\section*{Trapping of ammonia on a ruthenium film: how the critical energy responds}

\subsection*{The question}

A beam of $\mathrm{NH_3}$ strikes a Ru film along the surface normal. Each molecule has the kinetic energy $E=$ 0.55~eV far from the film. The attraction of the film is modelled by a static well with an assumed depth $D=$ 0.5~eV. In this model the molecule returns to the vacuum after its first collision. One condition is now changed at a time:
\begin{itemize}
\item[(a)] $\mathrm{NH_3}$ is replaced by $\mathrm{ND_3}$ at the same kinetic energy.
\item[(b)] $\mathrm{NH_3}$ is replaced by $\mathrm{ND_3}$ at the same speed.
\item[(c)] The well is deepened to an assumed 0.6~eV.
\item[(d)] The Ru atoms are replaced by W atoms, with the well depth kept at its first value as an assumption of the model.
\end{itemize}
In which direction does the critical energy for trapping move, by how much, and is the molecule now trapped?

\subsection*{The result to be used}

The molecule is a rigid particle of mass $m$. It hits one surface atom of mass $M$ head on and elastically. The atom is free and at rest before the impact, and $\mu=m/M<1$. Energies are counted from a molecule at rest far from the film, and velocities are positive towards the film. The well belongs to the film as a whole and does not move with the struck atom.

The well accelerates the molecule, so its kinetic energy just before impact is $E+D$. Let its velocity there be $v$, and let $v'$ and $V'$ be the velocities of molecule and atom just after impact. Conservation of momentum and the reversal of the relative velocity in an elastic collision read
\begin{equation}
m v = m v' + M V', \qquad V'-v' = v .
\end{equation}
Their solution is
\begin{equation}
v' = -\frac{1-\mu}{1+\mu}\,v, \qquad V' = \frac{2\mu}{1+\mu}\,v .
\label{eq:velocities}
\end{equation}
For $\mu<1$ the molecule moves outwards and the atom inwards, so they separate. The atom takes the fraction
\begin{equation}
\tau = \frac{M V'^2}{m v^2} = \frac{4\mu}{(1+\mu)^2}
\label{eq:tau}
\end{equation}
of the kinetic energy at impact. The total energy of the molecule after the collision is therefore
\begin{equation}
\varepsilon = E-\tau\,(E+D) .
\label{eq:eps}
\end{equation}
If $\varepsilon>0$, the molecule climbs out of the well and leaves with kinetic energy $\varepsilon$. If $\varepsilon<0$, it cannot reach the vacuum, and it counts as trapped in this collision. Setting $\varepsilon=0$ gives the Baule critical energy
\begin{equation}
E_c = \frac{\tau}{1-\tau}\,D = \frac{4\mu}{(1-\mu)^2}\,D ,
\label{eq:Ec}
\end{equation}
because $1-\tau=(1-\mu)^2/(1+\mu)^2$. Equation~(\ref{eq:eps}) then becomes $\varepsilon=(1-\tau)(E-E_c)$, so the molecule is trapped if $E<E_c$.

The masses are 17.031~amu for $\mathrm{NH_3}$ and 101.07~amu for Ru. They give $\mu=$ 0.169 and $E_c=$ 0.487~eV. The beam energy lies above this value, and the molecule leaves with 31.7~meV. This is the starting point for all four changes.

\subsection*{Prediction by reasoning}

\textbf{Heavier molecule, same energy.} The well depth is a property of the electronic potential. In the Born--Oppenheimer approximation this potential does not depend on the nuclear masses, so deuteration changes $m$ and leaves $D$ alone. A heavier molecule is closer in mass to the Ru atom and passes on a larger fraction of its energy. Thus $E_c$ rises.

The size follows from the logarithmic slope of equation~(\ref{eq:Ec}) at fixed $D$:
\begin{equation}
\frac{d\ln E_c}{d\ln\mu} = 1+\frac{2\mu}{1-\mu} = \frac{1+\mu}{1-\mu} .
\label{eq:slope}
\end{equation}
The slope exceeds 1, so $E_c$ grows by a larger factor than the mass does. The slope also increases with $\mu$. For a change from $\mu$ to $\mu'$ the ratio of the critical energies therefore lies between two powers of $\mu'/\mu$, one with the slope at the start as exponent and one with the slope at the end.

\textbf{Heavier molecule, same speed.} Now the beam energy rises too, in proportion to $m$. Since $E_c$ rises by a larger factor, the ratio $E/E_c$ still falls, and the change still favours trapping. The two increases largely compete, which is seen by turning $E_c$ into a critical speed:
\begin{equation}
v_c = \sqrt{\frac{2E_c}{m}} = \frac{1}{1-\mu}\sqrt{\frac{8D}{M}} .
\label{eq:vc}
\end{equation}
The mass of the molecule has cancelled except in the factor $1/(1-\mu)$. The logarithmic slope of $v_c$ with respect to $m$ is $\mu/(1-\mu)$, which is 0.203 for $\mathrm{NH_3}$ on Ru. The sign is the same as in (a), but whether the molecule is trapped must be decided by the numbers.

\textbf{Deeper well.} A deeper well acts twice. The molecule arrives with more kinetic energy and so loses more in the impact, and it needs more energy to get out. The added depth $\Delta D$ is gained on the way in and paid back on the way out, so the net effect is the extra loss $\tau\,\Delta D$. Thus $\varepsilon$ falls and trapping is favoured. At fixed masses $E_c$ is proportional to $D$, and it rises by the same factor as the depth.

\textbf{Heavier surface atom.} Raising $M$ lowers $\mu$. The atom recoils less and takes a smaller fraction of the energy, so $E_c$ falls. By equation~(\ref{eq:slope}) it falls by a larger factor than the one by which $M$ rises. Since $\mathrm{NH_3}$ was not trapped on Ru at this energy, it is not trapped on the heavier atoms either.

\subsection*{Calculation}

\textbf{(a) $\mathrm{ND_3}$ at the same energy.} The mass rises to 20.049~amu, by 17.7\,\%. The slope is 1.41 at the start and 1.49 at the end, so the reasoning places the ratio of critical energies between 1.258 and 1.276. Equation~(\ref{eq:Ec}) gives 1.267. The new critical energy is 0.617~eV, which is an increase of 26.7\,\%. The beam energy now lies below it, and the molecule is trapped.

The change of outcome does not need all three deuterium atoms. At fixed $E$ and $D$ the boundary $\varepsilon=0$ requires $(1-\mu)/(1+\mu)=r$ with $r=\sqrt{D/(E+D)}$. Hence the smallest molecular mass above which trapping occurs is
\begin{equation}
m_c = M\,\frac{1-r}{1+r} .
\label{eq:mc}
\end{equation}
This is 18.53~amu. Each exchanged hydrogen atom adds one third of the mass difference between $\mathrm{ND_3}$ and $\mathrm{NH_3}$. The mass of $\mathrm{NH_2D}$ is then 18.04~amu and that of $\mathrm{NHD_2}$ is 19.04~amu. The first lies below the boundary and the second above it. Two exchanged atoms are enough, and one is not.

\textbf{(b) $\mathrm{ND_3}$ at the same speed.} The speed of the original beam is 2496~m/s. The critical speed from equation~(\ref{eq:vc}) is 2350~m/s for $\mathrm{NH_3}$ and 2438~m/s for $\mathrm{ND_3}$. It rises by 3.72\,\%, and this does not reach the speed of the beam. In terms of energy, the $\mathrm{ND_3}$ molecule arrives with 0.647~eV, above its critical energy of 0.617~eV. It leaves with 13.5~meV, less than $\mathrm{NH_3}$ did, but it is not trapped.

Cases (a) and (b) contain the same molecule, the same film and the same $E_c$. They differ in what is held fixed in the beam, and this alone reverses the outcome.

The plot below shows the critical energy on Ru against the molecular mass for $D=$ 0.5~eV, together with the beam energy at a fixed energy of 0.55~eV and at a fixed speed of 2496~m/s. Between $\mathrm{NH_3}$ and $\mathrm{ND_3}$ the critical energy crosses the line of fixed energy, but it stays below the line of fixed speed.

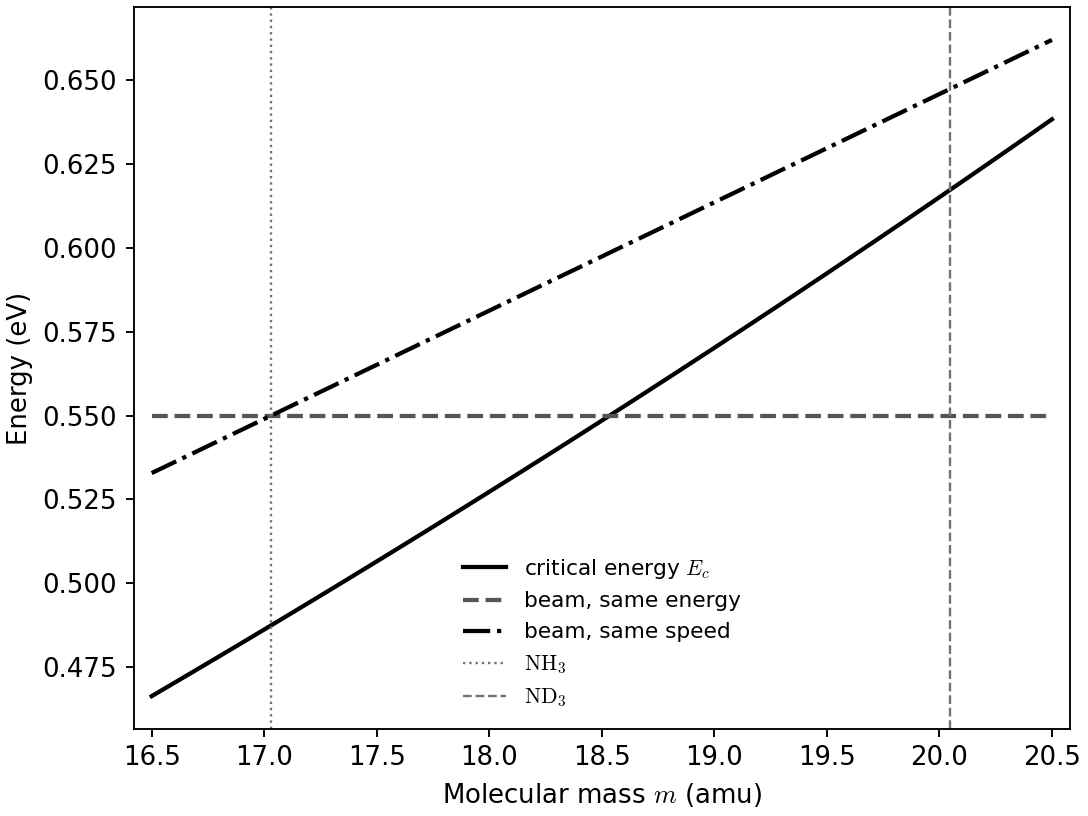

\textbf{(c) Deeper well.} The depth rises by a factor of 1.20, and $E_c$ rises by the same factor to 0.585~eV. The beam energy lies below this value, and $\mathrm{NH_3}$ is trapped. The depth at which the outcome changes follows from solving equation~(\ref{eq:Ec}) for $D$ with $E_c=E$:
\begin{equation}
D_{\min} = \frac{(1-\mu)^2}{4\mu}\,E .
\label{eq:Dmin}
\end{equation}
For this beam it is 0.564~eV, between the two assumed depths.

\textbf{(d) W in place of Ru.} With 183.84~amu for W, the mass of the surface atom rises by a factor of 1.82. The critical energy falls by the larger factor 2.17, to 0.225~eV. The molecule leaves with 224~meV. To bring $E_c$ back to its value on Ru, the well would have to be deeper by the same factor 2.17, which means a depth of 1.08~eV.

\subsection*{Answer}

The table collects the results. A negative $\varepsilon$ means that the molecule is trapped in its first collision.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $E$ (eV) & $E_c$ (eV) & $\varepsilon$ (meV) & Trapped \\
\hline
$\mathrm{NH_3}$ on Ru & 0.55 & 0.487 & $31.7$ & no \\
(a) $\mathrm{ND_3}$, same energy & 0.55 & 0.617 & $-30.1$ & yes \\
(b) $\mathrm{ND_3}$, same speed & 0.647 & 0.617 & $13.5$ & no \\
(c) deeper well & 0.55 & 0.585 & $-17.7$ & yes \\
(d) W for Ru & 0.55 & 0.225 & $224$ & no \\
\hline
\end{tabular}
\end{center}

For small changes, the three responses combine into one line:
\begin{equation}
\frac{\Delta E_c}{E_c} \approx \frac{\Delta D}{D} + \frac{1+\mu}{1-\mu}\left(\frac{\Delta m}{m}-\frac{\Delta M}{M}\right) .
\label{eq:combined}
\end{equation}
For $\mathrm{NH_3}$ on Ru, one per cent more depth raises $E_c$ by one per cent. To first order, one per cent more molecular mass raises it by 1.41 per cent, and one per cent more surface-atom mass lowers it by the same amount. The numbers hold for the model with the assumed depths, a free surface atom at rest, a rigid molecule and a single head-on collision.